**Lecturer:** These readings, made for the exercise, stand for two calculations on the π pair of a Si(100) dimer in a Si₉H₁₂ cluster. One uses a perfect-pairing generalized valence bond (GVB) pair, the other two-configuration SCF (TCSCF). Errors are independent standard deviations.

| Dimer | Triplet minus singlet energy $G$ (eV) | Pair datum | Transferred electrons $q$ |
|---|---|---|---|
| symmetric, GVB | 0.40 ± 0.01 | orbital overlap $S$ = 0.40 ± 0.01 | 0 by symmetry |
| buckled, TCSCF | 0.68 ± 0.01 | smaller occupation $n$ = 0.095 ± 0.005 | 0.41 ± 0.01 |

Assume a two-site Hubbard model: orthonormal dangling-bond orbitals $L,R$ with energies $\mp\Delta/2$, hopping element $-t<0$ and on-site repulsion $U$. Orbital $L$ holds $1+q$ electrons. Find $t$, $U$ and $\Delta$ at each geometry.

**Student:** How can I compare them? One method has overlapping orbitals, the other orthogonal ones.

**Lecturer:** Write $ab$ for $a(1)b(2)$, with a singlet spin factor and a common closed-shell core orthogonal to the pair understood. Take real orthonormal $g,u$ and $c_1\ge c_2\ge0$ with $c_1^2+c_2^2=1$. Define

$$a,b=\frac{\sqrt{c_1}\,g\pm\sqrt{c_2}\,u}{\sqrt{c_1+c_2}},\qquad S=\langle a|b\rangle=\frac{c_1-c_2}{c_1+c_2}.$$

The cross terms cancel in $ab+ba$, leaving

$$\frac{ab+ba}{\sqrt{2(1+S^2)}}=c_1\,gg-c_2\,uu.$$

The one-particle density is diagonal in $g,u$, with occupations $2c_1^2$ and $n=2c_2^2$.

**Student:** That builds some GVB pairs. Couldn't there be others?

**Lecturer:** Take any real normalized $a,b$, with signs chosen so that $S\ge0$. For $S<1$,

$$g,u=\frac{a\pm b}{\sqrt{2(1\pm S)}},\qquad c_{1,2}=\frac{1\pm S}{\sqrt{2(1+S^2)}}$$

inverts the map, and $S=1$ is the state $gg$. So real GVB pairs and TCSCF states with this relative minus sign form one variational manifold.

**Student:** Equal states, but different variables. Why should the gradients agree?

**Lecturer:** For $0<S<1$ the map is smooth and invertible, so the parameter gradients are related by its Jacobian and vanish together. A TCSCF state with the relative plus sign lies above its minus-sign partner by $4c_1c_2K$, where the exchange integral $K$ is twice the Coulomb self-energy of the real density $g(\mathbf r)u(\mathbf r)$ and hence positive. So the TCSCF minimum lies in the common manifold at every geometry. The minima of the two methods are therefore one function of the nuclear positions, with one gradient wherever it is differentiable.

Now translate the data. With $p=c_1^2-c_2^2=1-n$ and $w=2c_1c_2=\sqrt{n(2-n)}$,

$$S^2=\frac{1-w}{1+w},\qquad n=\frac{(1-S)^2}{1+S^2}.$$

The symmetric dimer has $n$ = 0.310, and the buckled one has $S$ = 0.635.

**Student:** But buckling destroys the symmetry that distinguishes $g$ from $u$.

**Lecturer:** The proof used no symmetry. Put $g=L\cos\frac\theta2+R\sin\frac\theta2$ and $u=-L\sin\frac\theta2+R\cos\frac\theta2$, with $z=\cos\theta$ and $s=\sin\theta>0$. The population of $L$ gives $q=pz$, so the buckled dimer has $z$ = 0.453.

The amplitudes of $LL$, $RR$, $LR$ and $RL$ are in the ratio $(S+z):(S-z):s:s$. The model's triplet lies at zero, so the singlet energy is $E=-G$, and the Schrödinger equation reads

$$Gs=2tS,\qquad (U+G\mp\Delta)(S\pm z)=2ts.$$

With $D=S^2-z^2$, the solution is

$$t=\frac{G\sqrt{1-z^2}}{2S},\qquad U=\frac{G(1-S^2)}{D},\qquad \Delta=\frac{Gz(1-z^2)}{SD}.$$

**Student:** You have fitted an eigenstate. It could be an excited one.

**Lecturer:** Both data sets satisfy $|z|<S$, so all four amplitudes are positive. The off-diagonal Hamiltonian elements are nonpositive and connect all four configurations, so the Perron–Frobenius theorem makes this the ground state. The Hellmann–Feynman theorem then gives the same slope in either set of variables:

$$\frac{\partial E}{\partial\Delta}=-\frac{2Sz}{1+S^2}=-(c_1^2-c_2^2)z=-q.$$

**Student:** I distrust that denominator $D$. What happens to the errors?

**Lecturer:** Work to first order. For each parameter $f$, logarithmic differentiation gives $df/f=dG/G+A\,dS+B\,dz$:

| $f$ | $A$ | $B$ |
|---|---|---|
| $t$ | $-1/S$ | $-z/(1-z^2)$ |
| $U$ | $-2S/(1-S^2)-2S/D$ | $2z/D$ |
| $\Delta$, for $z\ne0$ | $-1/S-2S/D$ | $1/z-2z/(1-z^2)+2z/D$ |

For the symmetric dimer $z$ is fixed at zero, so $(\sigma_f/f)^2=(\sigma_G/G)^2+(A\sigma_S)^2$. For the buckled dimer, $n$ enters both $S$ and $z$:

$$dS=-\frac{S\,dn}{wp},\qquad dz=\frac{dq+z\,dn}{p}.$$

Collect the terms in $dn$ before squaring:

$$\left(\frac{\sigma_f}{f}\right)^2=\left(\frac{\sigma_G}{G}\right)^2+\left(\frac{B\sigma_q}{p}\right)^2+\left(Bz-\frac{AS}{w}\right)^2\frac{\sigma_n^2}{p^2}.$$

The model's parameters come out as follows.

| Dimer | $t$ (eV) | $U$ (eV) | $\Delta$ (eV) |
|---|---|---|---|
| symmetric | 0.500 ± 0.018 | 2.10 ± 0.14 | 0 |
| buckled | 0.477 ± 0.009 | 2.05 ± 0.20 | 1.95 ± 0.20 |

The buckled $D$ = 0.198 amplifies the errors of $U$ and $\Delta$ but is absent from $t$. In $U$, the occupation contributes 8.2%, the charge 5.1% and the gap 1.5%, added in quadrature.

**Student:** Still, the overlap grew on buckling. Doesn't that mean a weaker repulsion?

**Lecturer:** Setting $z=0$ for the buckled dimer would give $U$ = 1.01 eV, but it contradicts the given $q$. With $q$ included, $t$ and $U$ each change by less than two standard errors of the difference. Keep their symmetric values, switch on the inferred $\Delta$ and diagonalize: the overlap rises from 0.40 to 0.626, against 0.635 from the data. In this model, the site-energy difference accounts for most of the increase.

The ground-state overlap $S$ is plotted against $\Delta$, once with the symmetric values $t$ = 0.500 eV and $U$ = 2.10 eV held fixed, and once with the buckled values 0.477 eV and 2.05 eV. Each curve passes through its own dimer's point by construction. The two stay close together, while both rise from about 0.4 to about 0.6 between $\Delta=0$ and $\Delta$ = 1.95 eV.

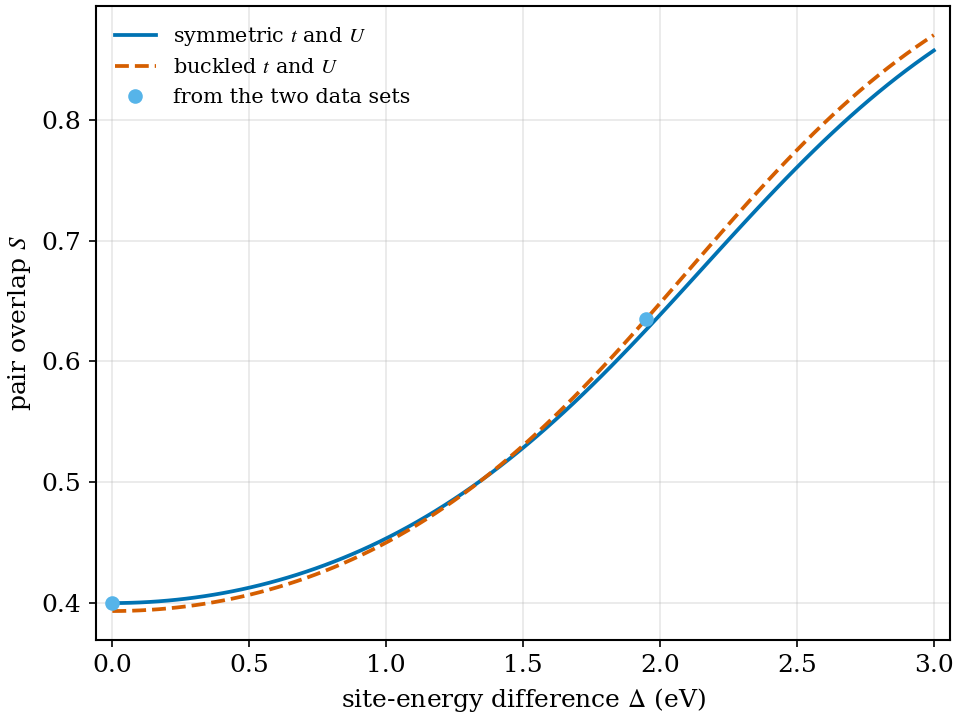

